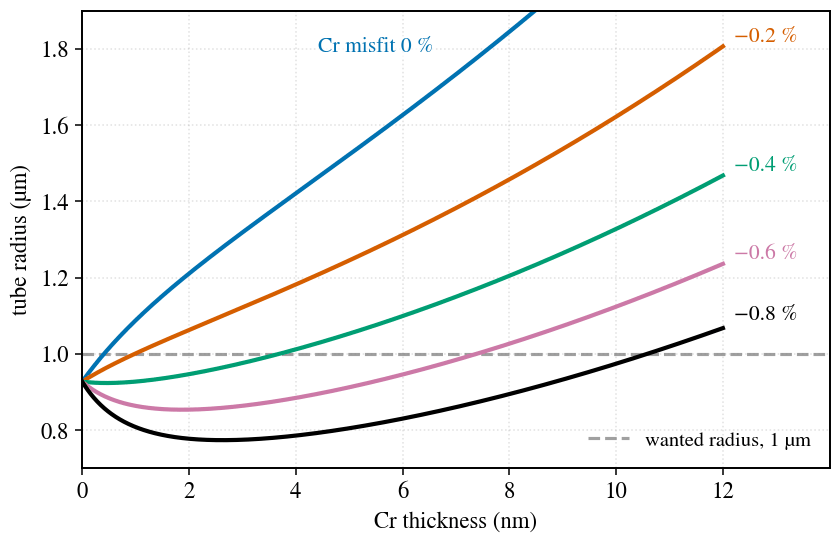

**Left edge, where all five curves meet.** This is the tube without metal: 8 nm of InGaAs under 10 nm of GaAs, released from a (001) wafer and rolled along ⟨100⟩. The InGaAs naturally wants to be 1% longer than the GaAs, so the film curls upward. Everywhere else in the figure, chromium is deposited on top while the film still lies flat on the wafer, with the GaAs at its natural length. Release then rolls all three layers together. The Cr misfit is the stretch that would free the Cr of stress, measured from this flat state; a minus sign means that it wants to contract. The radii come from a linear elastic calculation for a wide film with no misfit dislocations. Your task is to choose the Cr layer so that the released tube finishes at the dashed line.

**The first nanometre, orange against teal.** Orange leaves the meeting point upward; teal leaves almost level. A misfit that leaves the radius unchanged must therefore lie between their labels, and you can estimate it. Treat the two semiconductors as equally stiff. After release, their average strain from the flat state is $(8/18)\times1\%=0.44\%$. The top surface lies 9 nm above the middle, so at a radius of 0.93 µm bending shortens it by $9/930=0.97\%$ around the tube. The surface strains are $-0.53\%$ around the tube and $+0.44\%$ along it. A very thin Cr layer, deposited before release, goes through these same strains. With Poisson ratio 0.2, it ends up with no stress around the tube if its misfit $m$ satisfies

$$(-0.53\%-m)+0.2\,(0.44\%-m)=0,\qquad m\approx-0.37\%.$$

Such a layer leaves the radius as it was without metal. For a tighter tube, Cr must want to contract more than this; merely wanting to contract is not enough.

**Blue and orange at the dashed line.** Both cross at about 1 nm of Cr or less. That is only a few atomic layers, where a continuous film with bulk stiffness is doubtful. If you need a real metal coat on a 1 µm tube, choose a deposition process that gives a more negative misfit.

**The bottom of the black curve.** Here the extra pull of more Cr and the extra stiffness it brings cancel in their effect on the radius. Thickness errors therefore matter least at this point. If your purpose allows a radius a little under 0.8 µm, and your process reliably gives −0.8%, take the thickness directly below the minimum. Between 2 and 4 nm the radius hardly moves.

**Pink at the dashed line.** For a 1 µm tube with a coat of several nanometres, −0.6% is a useful setting. Drop from this crossing to the horizontal axis: that is your Cr thickness. Around it, pink climbs from about 0.95 µm at 6 nm to 1.03 µm at 8 nm, or 0.04 µm per nanometre. A deposition error of half a nanometre costs only about 2% of the radius.

**Straight up and down from that crossing.** Keep the thickness fixed and let the misfit be wrong. Teal lies near 1.17 µm, black near 0.87 µm. That is 0.30 µm for 0.4 percentage points, or roughly 0.075 µm per 0.1 point. An error of 0.1 point in misfit thus does as much harm as an error of almost 2 nm in thickness. Spend your effort on the film stress first. It depends on how the Cr is deposited, so measure it on your own film; a bulk-crystal calculation won't supply it.

**Along the dashed line, from pink to black.** Use this stretch to correct the design after the measurement. Suppose the misfit turns out to be −0.7%. Go about halfway between the two crossings and deposit about 9 nm on the next flat film. The stronger pull is then offset by a thicker, stiffer coat, and the radius stays at 1 µm.